# Internal parameter of wurtzite with equal bond lengths

The claim I want to establish is this. If the four cation-anion bonds at each atom of a wurtzite crystal have the same length, the internal parameter is fixed by the axial ratio:

$$u=\frac14+\frac{a^2}{3c^2}.$$

If the coordination tetrahedra are regular as well, then $c/a=\sqrt{8/3}$ and $u=3/8$. I derive both statements from the atomic positions and then follow $u$ through an in-plane compression.

## 1. Premises and coordinates

I use the hexagonal lattice vectors

$$\mathbf a_1=a(1,0,0),\qquad \mathbf a_2=a\left(-\tfrac12,\tfrac{\sqrt3}{2},0\right),\qquad \mathbf a_3=c(0,0,1),$$

so that $\mathbf a_1$ and $\mathbf a_2$ enclose the angle $2\pi/3$. In fractional coordinates the four atoms of the cell are

- cations at $(\tfrac13,\tfrac23,0)$ and $(\tfrac23,\tfrac13,\tfrac12)$,
- anions at $(\tfrac13,\tfrac23,u)$ and $(\tfrac23,\tfrac13,\tfrac12+u)$.

My convention is that $u$ counts upward along $+c$ from a cation to the anion directly above it. I take $0<u<\tfrac12$, which places the first anion between the cation planes at heights $0$ and $c/2$.

I call the lateral position $(\tfrac13,\tfrac23)$ site A and $(\tfrac23,\tfrac13)$ site B. The bonds of an anion are the one to the cation directly below it and the three to the closest cations of the next plane above it.

## 2. The four bonds

I start from the anion on site A at height $uc$. The cation below it gives the axial bond vector

$$\mathbf b_0=-uc\,\hat{\mathbf z},\qquad \ell_{\rm ax}=uc .$$

The next cation plane lies at $c/2$ and is occupied on B sites. The lateral step from A to B in the same cell is

$$\mathbf d_1=\tfrac13\mathbf a_1-\tfrac13\mathbf a_2=a\left(\tfrac12,-\tfrac{1}{2\sqrt3},0\right).$$

Two lattice translations give the other two B sites around A:

$$\mathbf d_2=\mathbf d_1-\mathbf a_1=a\left(-\tfrac12,-\tfrac{1}{2\sqrt3},0\right),\qquad
\mathbf d_3=\mathbf d_1+\mathbf a_2=a\left(0,\tfrac{1}{\sqrt3},0\right).$$

Their squared lengths agree:

$$|\mathbf d_1|^2=|\mathbf d_2|^2=a^2\left(\tfrac14+\tfrac1{12}\right)=\frac{a^2}{3},\qquad |\mathbf d_3|^2=\frac{a^2}{3}.$$

The vertical step from the anion to this plane is $(\tfrac12-u)c$. The three basal bonds are therefore

$$\mathbf b_i=\mathbf d_i+\left(\tfrac12-u\right)c\,\hat{\mathbf z},\qquad
\ell_{\rm b}^2=\frac{a^2}{3}+\left(\tfrac12-u\right)^2c^2,\qquad i=1,2,3.$$

I still have to check the other atoms. The anion on site B at height $(\tfrac12+u)c$ has a cation at distance $uc$ below it. Its three basal cations sit on A sites at height $c$, with lateral steps $-\mathbf d_i$ and vertical step $(\tfrac12-u)c$. These are the same two lengths. Each cation is the other end of one axial bond and three basal bonds, so it has the same two lengths too. One equation, $\ell_{\rm ax}=\ell_{\rm b}$, thus expresses the equality of all bonds in the crystal.

## 3. Setting the bonds equal

Both lengths are positive, so I may equate their squares without adding a false solution:

$$u^2c^2=\frac{a^2}{3}+\left(\tfrac14-u+u^2\right)c^2 .$$

The terms $u^2c^2$ cancel. What remains is linear in $u$:

$$uc^2=\frac{c^2}{4}+\frac{a^2}{3}.$$

Division by $c^2$ gives

$$\boxed{\,u_{\rm eq}=\frac14+\frac{a^2}{3c^2}\,}$$

A linear equation with a nonzero coefficient has one solution, so each axial ratio has one equal-bond value of $u$. The premise $u<\tfrac12$ requires $a^2/(3c^2)<\tfrac14$, that is, $c/a>2/\sqrt3$.

The same algebra tells me what happens when $u$ differs from $u_{\rm eq}$. Before setting the difference of the squares to zero, I have

$$\ell_{\rm ax}^2-\ell_{\rm b}^2=c^2\left(u-\frac14\right)-\frac{a^2}{3}=c^2\,(u-u_{\rm eq}).$$

Factoring the left side yields

$$\ell_{\rm ax}-\ell_{\rm b}=\frac{c^2\,(u-u_{\rm eq})}{\ell_{\rm ax}+\ell_{\rm b}} .$$

The axial bond is the longer one when $u>u_{\rm eq}$, and the shorter one when $u<u_{\rm eq}$.

## 4. Adding regular tetrahedra

Equal bonds put the anion at the same distance from the four corners of its cation tetrahedron. They do not yet make the edges of that tetrahedron equal, so regularity is a second condition.

The edges between basal cations are differences of the $\mathbf d_i$:

$$\mathbf d_1-\mathbf d_2=\mathbf a_1,\qquad \mathbf d_3-\mathbf d_1=\mathbf a_2,\qquad \mathbf d_3-\mathbf d_2=\mathbf a_1+\mathbf a_2 .$$

Each has length $a$; for the last one, $|\mathbf a_1+\mathbf a_2|^2=a^2+a^2-a^2=a^2$. The three edges from the axial cation to the basal cations have a lateral part $a/\sqrt3$ and a vertical part $c/2$. Their squared length is $a^2/3+c^2/4$, in which $u$ does not appear.

A regular tetrahedron has six equal edges. Hence

$$a^2=\frac{a^2}{3}+\frac{c^2}{4}\quad\Longrightarrow\quad \frac{c^2}{a^2}=\frac83\quad\Longrightarrow\quad \boxed{\,\frac ca=\sqrt{\frac83}\,}$$

I insert this in the equal-bond formula:

$$u=\frac14+\frac13\cdot\frac38=\frac14+\frac18=\boxed{\,\frac38\,}$$

The two conditions have separate roles. Equal edges fix $c/a$ and leave $u$ free. Equal bonds then place the anion at the centre. The common bond length follows as $\ell=\tfrac38c=\sqrt{3/8}\,a$.

The anion tetrahedron around a cation has the same edge lengths, because its basal corners are also separated by lattice vectors of length $a$ and its axial corner is again displaced from them by $a/\sqrt3$ laterally and $c/2$ vertically. Both kinds of tetrahedra become regular together.

## 5. Check through the bond angles

I want a second route to $3/8$ that uses angles in place of edges. Let $\alpha$ be the angle between the axial bond and a basal bond, and $\beta$ the angle between two basal bonds. With equal bonds $\ell=uc$, the scalar product $\mathbf b_0\cdot\mathbf b_i=-u(\tfrac12-u)c^2$ gives

$$\cos\alpha=-\frac{\tfrac12-u}{u}=1-\frac{1}{2u}.$$

For two different basal bonds, $\mathbf d_i\cdot\mathbf d_j=-a^2/6$, so

$$\cos\beta=\frac{-a^2/6+(\tfrac12-u)^2c^2}{u^2c^2}.$$

The equal-bond condition lets me replace $a^2/c^2$ by $3(u-\tfrac14)$. The numerator divided by $c^2$ becomes $u^2-\tfrac32u+\tfrac38$, and

$$\cos\beta=1-\frac{3}{2u}+\frac{3}{8u^2}.$$

Setting $\cos\alpha=\cos\beta$ and multiplying by $u^2$ gives $-\tfrac12u=-\tfrac32u+\tfrac38$, hence $u=\tfrac38$. Both cosines are then $-\tfrac13$, which corresponds to an angle of 109.47°. The angular route agrees with the edge route.

## 6. Response to in-plane strain

I write $r=c/a$, so that $u_{\rm eq}=\tfrac14+1/(3r^2)$. Then

$$\frac{du_{\rm eq}}{dr}=-\frac{2}{3r^3}<0 .$$

A larger axial ratio lowers the equal-bond value of $u$.

Now I take a film whose surface is perpendicular to the $c$ axis and strain it equally in both in-plane directions. My premises are linear elasticity with elastic stress terms alone, no shear strain, and a free top surface. Strains refer to the relaxed lattice constants $a_0$ and $c_0$:

$$a=a_0(1+\varepsilon),\qquad c=c_0(1+\varepsilon_3).$$

The normal stress along $c$ vanishes at the free surface, and for uniform strain it vanishes throughout the film:

$$\sigma_3=2C_{13}\varepsilon+C_{33}\varepsilon_3=0\quad\Longrightarrow\quad \varepsilon_3=-\kappa\varepsilon,\qquad \kappa=\frac{2C_{13}}{C_{33}} .$$

I further require equal bonds both before and after straining. This is a geometric premise about $u$; the elastic constants enter only through $c$. The strained value is

$$u_{\rm eq}(\varepsilon)=\frac14+\frac{a_0^2}{3c_0^2}\,\frac{(1+\varepsilon)^2}{(1-\kappa\varepsilon)^2}.$$

The derivative of the last fraction at $\varepsilon=0$ is $2+2\kappa$. To first order in the strain,

$$\delta u_{\rm eq}=\frac{2a_0^2}{3c_0^2}\,(1+\kappa)\,\varepsilon .$$

For positive $\kappa$, in-plane compression ($\varepsilon<0$) lowers $u_{\rm eq}$. Two effects add: $a$ shrinks, and $c$ grows.

I can also ask which strain makes the tetrahedra regular. With $r_0=c_0/a_0$, the condition $r_0(1-\kappa\varepsilon_*)=\sqrt{8/3}\,(1+\varepsilon_*)$ gives

$$\varepsilon_*=\frac{r_0-\sqrt{8/3}}{\sqrt{8/3}+\kappa r_0}.$$

For positive $\kappa$ this is a compression when $r_0<\sqrt{8/3}$.

## 7. Numerical illustration: a GaN film compressed on sapphire

I treat a model GaN film whose sapphire substrate acts through the in-plane strain it imposes. The relaxed lattice constants are assumed to be $a_0=$ 3.2 Å and $c_0=$ 5.2 Å. The in-plane strain is assumed to be −0.2%, and $C_{13}$ is assumed to be 100 GPa. For $C_{33}$ I take the compiled GaN value 398 GPa (Oses 2018). The results below belong to this model.

The elastic ratio is $\kappa=$ 0.5025, so the strain along $c$ is 0.101%. The formulas above then give:

| Quantity | Relaxed | Compressed |
|---|---|---|
| $a$ (Å) | 3.2000 | 3.1936 |
| $c$ (Å) | 5.2000 | 5.2052 |
| $c/a$ | 1.6250 | 1.6299 |
| $u_{\rm eq}$ | 0.37623 | 0.37548 |
| bond length $u_{\rm eq}c$ (Å) | 1.9564 | 1.9544 |
| $\alpha$ (degrees) | 109.21 | 109.37 |
| $\beta$ (degrees) | 109.74 | 109.57 |

The internal parameter changes by −7.57 × 10⁻⁴; the first-order formula gives −7.59 × 10⁻⁴. Compression has moved $u_{\rm eq}$ towards $3/8$ and the two angles towards each other.

To see what this shift does, I hold $u$ at its relaxed value while $a$ and $c$ take their strained values. The axial bond is then 1.9584 Å and the basal bonds are 1.9531 Å, so the axial bond is too long, as the sign rule of section 3 requires. Equality returns when the anion moves towards its axial cation by $(u_0-u_{\rm eq})c=$ 0.00394 Å, where $u_0$ is the relaxed value.

Regular tetrahedra would require the strain $\varepsilon_*=$ −0.326%. The assumed compression is smaller in magnitude, so the film keeps $c/a<\sqrt{8/3}$ and $u_{\rm eq}>3/8$.

The two bond angles cross at $\varepsilon_*$, where both equal 109.47°; under weaker compression $\beta$ is the larger angle, and under stronger compression $\alpha$ is. The curves show $\alpha$ and $\beta$ against the in-plane strain $\varepsilon$ for equal bonds, with $a_0=$ 3.2 Å, $c_0=$ 5.2 Å, $C_{13}=$ 100 GPa and $C_{33}=$ 398 GPa held fixed.

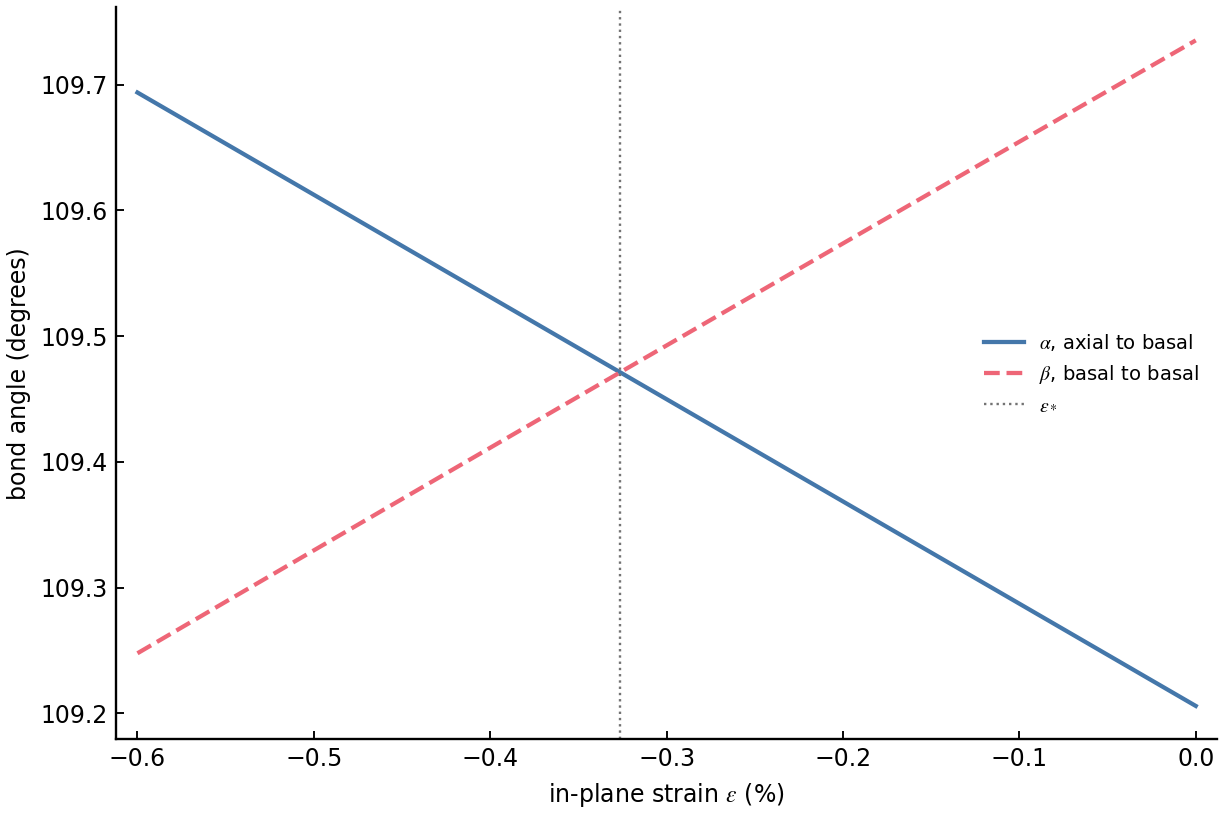

